## The claim

**Student:** The expansion of $e^{-T}He^{T}$ in nested commutators is an infinite series. Why should it stop after the fourth commutator, whatever $T$ is?

**Lecturer:** It stops for any $T$ made of excitations out of one determinant, so let us fix the premises. Take a finite orthonormal set of spin orbitals, with $\{c_p,c_q^\dagger\}=\delta_{pq}$ and $\{c_p,c_q\}=0$, and a reference determinant $\Phi$ of $N$ electrons. The indices $i,j$ label orbitals occupied in $\Phi$, $a,b$ virtual ones, and $p,q,r,s$ either kind. With antisymmetrised two-electron integrals $v_{pqrs}$, the Hamiltonian is

$$H=\sum_{pq}h_{pq}\,c_p^\dagger c_q+\frac14\sum_{pqrs}v_{pqrs}\,c_p^\dagger c_q^\dagger c_s c_r. \tag{1}$$

The cluster operator has highest rank $m$ and arbitrary amplitudes:

$$T=\sum_{n=1}^{m}T_n,\qquad T_n=\frac{1}{(n!)^2}\sum t_{i_1\dots i_n}^{a_1\dots a_n}\,c_{a_1}^\dagger\cdots c_{a_n}^\dagger c_{i_n}\cdots c_{i_1}. \tag{2}$$

Define $d_a^\dagger=c_a^\dagger$ and $d_i^\dagger=c_i$, so that $d_a=c_a$ and $d_i=c_i^\dagger$. These operators obey the same anticommutation relations as the $c$, and $d_p\Phi=0$ for every $p$. From now on "creator" means a $d^\dagger$, "annihilator" means a $d$, and a "string" is a product of them. Then $T$ is a sum of strings of even length that contain creators alone. An operator is at most $n$-body if it is a sum of strings that conserve the electron number and have length at most $2n$.

**Student:** And what is to be proved?

**Lecturer:** Write $DX=[X,T]$ for any operator $X$. The derivative of $e^{-\lambda T}Xe^{\lambda T}$ with respect to $\lambda$ is $e^{-\lambda T}(DX)e^{\lambda T}$, so the Taylor series in $\lambda$ is the Baker-Campbell-Hausdorff series

$$e^{-\lambda T}He^{\lambda T}=\sum_{k=0}^{\infty}\frac{\lambda^k}{k!}D^kH. \tag{3}$$

The claim is that $D^5H=0$, so that

$$\bar H\equiv e^{-T}He^{T}=H+DH+\frac{1}{2!}D^2H+\frac{1}{3!}D^3H+\frac{1}{4!}D^4H, \tag{4}$$

and that $\bar H$ is at most $(4m-2)$-body.

**Student:** Termination looks trivial. No more than $N$ electrons can be excited, so $T^{N+1}=0$.

**Lecturer:** Each term of $D^kH$ has the form $T^lHT^{k-l}$, so your argument gives $D^{2N+1}H=0$. That bound grows with the system. Equation (4) holds for every $N$ and every $m$.

## First derivation: the product rule

**Lecturer:** Start with one elementary operator $x$, a creator or an annihilator. Moving it through a string $y_1\cdots y_{2n}$ by repeated anticommutation gives

$$[x,y_1\cdots y_{2n}]=\sum_{l=1}^{2n}(-1)^{l-1}\{x,y_l\}\;y_1\cdots y_{l-1}\,y_{l+1}\cdots y_{2n}. \tag{5}$$

The left side is a commutator because passing an even number of factors leaves the sign unchanged. In $T$ every $y_l$ is a creator. If $x$ is a creator too, all the anticommutators vanish. If $x=d_p$, the sum removes $d_p^\dagger$ from each string that contains it. Hence

$$Dd_p^\dagger=0,\qquad Dd_p=G_p, \tag{6}$$

where $G_p$ is a sum of odd strings of creators, of length at most $2m-1$.

**Student:** But $G_p$ is odd, and odd strings of creators anticommute with creators. Why should its commutator with $T$ vanish?

**Lecturer:** Because the commutator obeys a product rule with no signs in it:

$$D(XY)=XYT-TXY=(DX)\,Y+X\,(DY). \tag{7}$$

Apply it to a string in $G_p$. Every factor is a creator, which $D$ sends to zero, so $DG_p=0$. Together with (6) this gives

$$D^2x=0 \tag{8}$$

for every elementary operator $x$. Now apply (7) $k$ times to a string $X=x_1\cdots x_\ell$. Each application chooses one factor to act on, and collecting the choices gives Leibniz's formula

$$D^kX=\sum_{k_1+\dots+k_\ell=k}\frac{k!}{k_1!\cdots k_\ell!}\,(D^{k_1}x_1)\cdots(D^{k_\ell}x_\ell). \tag{9}$$

By (8), a term vanishes if any $k_l$ exceeds one. By (6), it also vanishes if $k_l=1$ falls on a creator. So $D^kX/k!$ is the sum of all ways of replacing $k$ different annihilators of $X$ by their $G_p$, with the order of the factors kept. When $k$ exceeds the number of annihilators in $X$, there is no such way.

The strings of (1) have at most four factors, so $D^5H=0$. The strings with four annihilators are $c_i^\dagger c_j^\dagger c_bc_a=d_id_jd_bd_a$, and they supply the whole last term:

$$\frac{1}{4!}D^4H=\frac14\sum_{ijab}v_{ijab}\,G_iG_jG_bG_a. \tag{10}$$

**Student:** Each commutator makes the strings longer when $m>1$. Doesn't that give the next commutator more to act on?

**Lecturer:** The added factors are creators, on which $D$ gives zero. They do raise the body rank. Each replacement exchanges one operator for at most $2m-1$, so a string of $D^kH$ has length at most $4+k(2m-2)$. Therefore

$$D^kH\ \text{is at most}\ \big[\,2+k(m-1)\,\big]\text{-body}. \tag{11}$$

At $k=4$ this is $4m-2$. For coupled cluster with singles and doubles (CCSD), $m=2$ and the bound is six.

## Second derivation: Wick's theorem

**Student:** That proof works inside the commutator series. Can you get the result from the exponentials, without evaluating any commutator with $T$?

**Lecturer:** Yes. Call a string normal-ordered when its creators stand to the left of its annihilators. Anticommuting the factors of (1) into that order writes $H$ as a constant plus normal-ordered strings of length two and four. By linearity it is enough to treat one such string $X$, of length $\ell\le4$.

The contraction of two elementary operators $x$ and $y$, with $x$ on the left, is the number $\langle\Phi|xy|\Phi\rangle$. Since $d_p\Phi=0$,

$$\langle\Phi|d_pd_q^\dagger|\Phi\rangle=\delta_{pq}, \tag{12}$$

and the other three kinds of contraction vanish. Wick's theorem says that a product of normal-ordered factors equals the sum of its normal-ordered forms with every possible set of contractions between different factors, the empty set included. Each term carries the sign of the permutation involved, and each operator takes part in at most one contraction.

Apply this to $XT^n$. By (12), a nonzero contraction needs an annihilator as its left member, and $T$ has none. So two factors $T$ are never contracted with each other. Every contraction joins an annihilator of $X$ to a creator in one of the $T$.

Define the connected product $(XT^k)_c$ as the sum of those Wick terms of $XT^k$ in which each of the $k$ factors $T$ is contracted with $X$ at least once. For $k=0$ it is $X$ itself.

**Student:** But $XT^n$ also has terms in which some of the $T$ are not contracted at all. You can't just discard them.

**Lecturer:** We sum them. Sort the Wick terms of $XT^n$ by the number $k$ of factors $T$ that are contracted with $X$. These factors can be chosen in $\binom nk$ ways. The choices contribute equally, because even strings can be exchanged inside a normal-ordered product without a sign. The other $n-k$ factors are even and consist of creators, so they move to the far left and out of the normal-ordered product. Thus

$$XT^n=\sum_{k=0}^{n}\binom nk\,T^{\,n-k}\,(XT^k)_c. \tag{13}$$

Multiply by $\lambda^n/n!$, sum over $n$, and put $l=n-k$:

$$Xe^{\lambda T}=\sum_{l\ge0}\frac{\lambda^lT^l}{l!}\sum_{k\ge0}\frac{\lambda^k}{k!}(XT^k)_c=e^{\lambda T}\sum_{k\ge0}\frac{\lambda^k}{k!}(XT^k)_c. \tag{14}$$

The uncontracted factors have rebuilt the exponential, and multiplying from the left by $e^{-\lambda T}$ removes it.

In $(XT^k)_c$ each of the $k$ factors $T$ uses up at least one annihilator of $X$, and no annihilator can be used twice. There are at most four, so $(XT^k)_c=0$ for $k>4$. Adding the strings of $H$ gives

$$e^{-\lambda T}He^{\lambda T}=\sum_{k=0}^{4}\frac{\lambda^k}{k!}(HT^k)_c. \tag{15}$$

**Student:** That is a polynomial, but is it the same series term by term?

**Lecturer:** Equations (3) and (15) are power series of the same function of $\lambda$, so their coefficients agree: $D^kH=(HT^k)_c$, and $D^5H=0$ follows again.

The body rank comes from counting uncontracted operators. The product $XT^k$ has at most $\ell+2mk$ operators, and each contraction removes two. A connected term has at least $k$ contractions, so at most $4+2k(m-1)$ operators remain. This is (11), with its largest value $4m-2$ at $k=4$.

**Student:** Show me the signs in one case.

**Lecturer:** Take $X=d_id_a$ and $T=t\,d_a^\dagger d_i^\dagger$. One double contraction and two single contractions give

$$(XT)_c=t\,\big(1-d_i^\dagger d_i-d_a^\dagger d_a\big).$$

In $(XT^2)_c$ the two annihilators go to different factors $T$. There are two assignments, and each leaves $t^2d_i^\dagger d_a^\dagger$, so

$$(XT^2)_c=-2t^2\,d_a^\dagger d_i^\dagger.$$

On the first route, (5) gives $G_i=-t\,d_a^\dagger$ and $G_a=t\,d_i^\dagger$. Then (9) gives $D^2X=2G_iG_a$, which is the same operator.

## Amplitude equations and sharpness

**Student:** What does this do to the equations one has to solve?

**Lecturer:** They are defined by multiplying $He^T\Phi=Ee^T\Phi$ by $e^{-T}$ and projecting on $\Phi$ and on the excited determinants $\Phi_\mu$ whose amplitudes are kept in $T$:

$$E=\langle\Phi|\bar H|\Phi\rangle,\qquad \langle\Phi_\mu|\bar H|\Phi\rangle=0. \tag{16}$$

The term $D^kH$ is homogeneous of degree $k$ in the amplitudes. By (4), these equations are polynomials of degree at most four, for every $m$.

**Student:** You have upper bounds. Perhaps the terms of (10) cancel, and the series really stops sooner.

**Lecturer:** One example excludes a general cancellation. Fix four orbitals $i,j,a,b$ and take $H=X+X^\dagger$ in units of its coupling, with $X=d_id_jd_bd_a$. The operator $X^\dagger=c_a^\dagger c_b^\dagger c_jc_i$ consists of creators and commutes with $T$. For single excitations among these four orbitals, (5) gives

$$G_i=-t_i^ac_a^\dagger-t_i^bc_b^\dagger,\qquad G_a=t_i^ac_i+t_j^ac_j,$$

and likewise for $G_j$ and $G_b$. With $\Delta=t_i^at_j^b-t_i^bt_j^a$, the products are $G_iG_j=\Delta\,c_a^\dagger c_b^\dagger$ and $G_bG_a=\Delta\,c_jc_i$. Hence

$$\frac{1}{4!}D^4H=\Delta^2X^\dagger. \tag{17}$$

This puts a quartic term $\Delta^2$ into the equation for the doubly excited determinant $X^\dagger\Phi$.

For the body rank, keep this $H$ and suppose there are at least $4m$ occupied and $4m$ virtual orbitals. Choose $T=\sum_pt_p\,d_p^\dagger W_p$, with $p$ running over $i,j,a,b$, where the four strings $d_p^\dagger W_p$ are $m$-fold excitations on disjoint sets of orbitals. Then $G_p=t_pW_p$, and

$$\frac{1}{4!}D^4H=t_it_jt_bt_a\,W_iW_jW_bW_a.$$

This is a product of $4(2m-1)$ different creators. It moves $4m-2$ electrons, which no shorter string can do, so the bound is reached.

**Student:** Then six-body terms enter the CCSD equations?

**Lecturer:** They belong to $\bar H$, but they drop out of those projections. By (11), a six-body term must come from $D^4H$. By (10), four cluster operators of ranks $n_1,\dots,n_4$ give there a pure excitation of rank $n_1+n_2+n_3+n_4-2$. Four $T_2$ give rank six, which has no overlap with singles or doubles. Rank two requires four $T_1$, and rank one cannot occur. So the quartic terms of CCSD are products of four singles amplitudes in the doubles equations.

## A one-body example

**Student:** If I drop the two-electron term, the same counting should stop at second order.

**Lecturer:** It does. The strings now have length two, so (9) gives

$$D^2H=2\sum_{ia}h_{ia}\,G_iG_a,\qquad D^3H=0. \tag{18}$$

Take a model row of four dangling-bond orbitals on a silicon surface, holding four noninteracting electrons. Describe it by the four-site Hückel Hamiltonian, the same matrix that defines the Hückel model of butadiene. The site orbitals $\chi_1,\dots,\chi_4$ are orthonormal, the site energy is zero, and neighbours are coupled by $\beta$, with an assumed value of −0.3 eV.

**Student:** I would build $\Phi$ from the eigenvectors of that matrix. Then $h_{ia}=0$, and your second commutator vanishes.

**Lecturer:** Correct: with that reference the series stops at first order or earlier. To keep the second order, use two localised bonds. Doubly occupy $(\chi_1+\chi_2)/\sqrt2$ and $(\chi_3+\chi_4)/\sqrt2$, and leave $(\chi_2-\chi_1)/\sqrt2$ and $(\chi_3-\chi_4)/\sqrt2$ empty. In this basis, for each spin,

$$h=\beta\begin{pmatrix}A&B\\B&C\end{pmatrix},\qquad A=\mathbb 1+\frac\sigma2,\quad B=\frac\sigma2,\quad C=-\mathbb 1+\frac\sigma2,\quad \sigma=\begin{pmatrix}0&1\\1&0\end{pmatrix}.$$

Take $T=T_1$, with the same $2\times2$ amplitude matrix $t$ for both spins, its rows virtual and its columns occupied. The commutator of two one-body operators is the one-body operator of their matrix commutator. So $T$ is represented by $\tau=\begin{pmatrix}0&0\\t&0\end{pmatrix}$, and block multiplication gives

$$[h,\tau]=\beta\begin{pmatrix}Bt&0\\Ct-tA&-tB\end{pmatrix},\qquad [[h,\tau],\tau]=\beta\begin{pmatrix}0&0\\-2\,tBt&0\end{pmatrix}.$$

The last matrix has the same block form as $\tau$. Its products with $\tau$ vanish in both orders, so the third commutator is zero.

The amplitude equations (16) set the lower left block of the transformed matrix to zero, and the energy is twice the trace of the upper left block:

$$B+Ct-tA-tBt=0,\qquad E=2\beta\,\mathrm{tr}(A+Bt). \tag{19}$$

Put $t=x\sigma$ and use $\sigma^2=\mathbb 1$. The first equation becomes $\tfrac12(1-4x-x^2)\,\sigma=0$, and the second becomes $E=2\beta(2+x)$. Since $\beta<0$, the root of lower energy is $x=\sqrt5-2$, or 0.2361, and $E=2\sqrt5\,\beta$.

The model's energy therefore moves from −1.200 eV for the reference to −1.342 eV. Diagonalising $h$ and doubly occupying its two lowest levels gives −1.342 eV, the same value. Without the double commutator you would get $x=1/4$ and −1.350 eV, which lies below the model's ground state.

The parabola of the complete series, $r=\tfrac12(1-4x-x^2)$, crosses zero at $x$ = 0.2361, a little before the straight line of first order, $r=\tfrac12(1-4x)$, crosses at $x=1/4$. Here $r(x)$ is the residual of the amplitude equation, defined by writing the lower left block of the transformed matrix as $\beta\,r(x)\,\sigma$ for $t=x\sigma$. The gap $x^2/2$ between the curves comes from the double commutator alone, and no higher commutator adds to it, however large $x$ is.

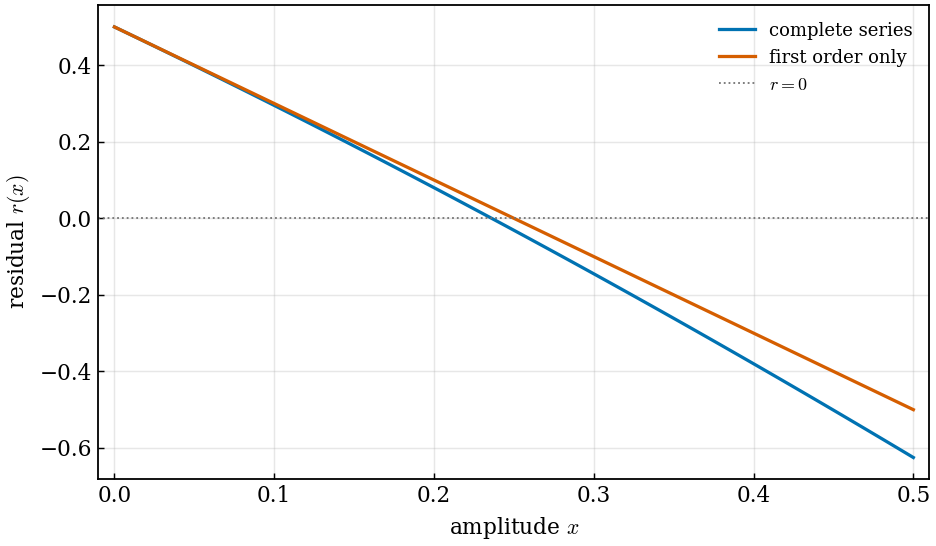

## What each route assumes

**Student:** Both proofs end by counting to four. Do they rest on the same premises?

**Lecturer:** They share the finite orbital basis, the limit of four operators per string of $H$, and the form (2) of $T$. They use that form differently.

The first route needs the product rule (7), which holds for any $T$, and the property $D^2x=0$ of the elementary operators. It never acts on a state and never uses normal order. Termination thus holds for any $T$ that satisfies (8). The anticommutation relations enter through (5), to establish (8) and to limit the length of $G_p$.

The second route needs a state $\Phi$ that every $d_p$ annihilates, so that normal order and the contractions (12) are defined and Wick's theorem applies. It needs $T$ to be free of annihilators, so that every contraction starts in $H$. It also needs $T$ to be even, so that the uncontracted factors form $e^{\lambda T}$ without signs. In return it delivers $\bar H$ in normal order, as a sum of connected terms.

Neither route uses a Hartree-Fock reference, Hermiticity of $H$, small amplitudes, or amplitudes that solve (16). For a $\nu$-body Hamiltonian, both counts run with $2\nu$ in place of four. The series then stops at $D^{2\nu}H$ at the latest, and $\bar H$ is at most $\nu(2m-1)$-body.

**Student:** Then let me add de-excitations to $T$, to make the transformation unitary. Does the series still stop?

**Lecturer:** Take $K=\theta\,(c_a^\dagger c_i-c_i^\dagger c_a)$ with real $\theta\ne0$ in place of $T$. Equation (5) gives $[[c_i^\dagger,K],K]=-\theta^2c_i^\dagger$, so the first route loses (8). Also $\langle\Phi|K^2|\Phi\rangle=-\theta^2$, so two factors $K$ contract with each other and the second route loses (13). For the one-body operator $Z=c_i^\dagger c_i-c_a^\dagger c_a$,

$$[Z,K]=-2\theta\,(c_a^\dagger c_i+c_i^\dagger c_a),\qquad [[Z,K],K]=-4\theta^2Z.$$

The commutator of order $2n$ is therefore $(-4\theta^2)^nZ$, which is nonzero for every $n$. In (4), "any $T$" means any amplitudes and any rank within the pure excitation form (2).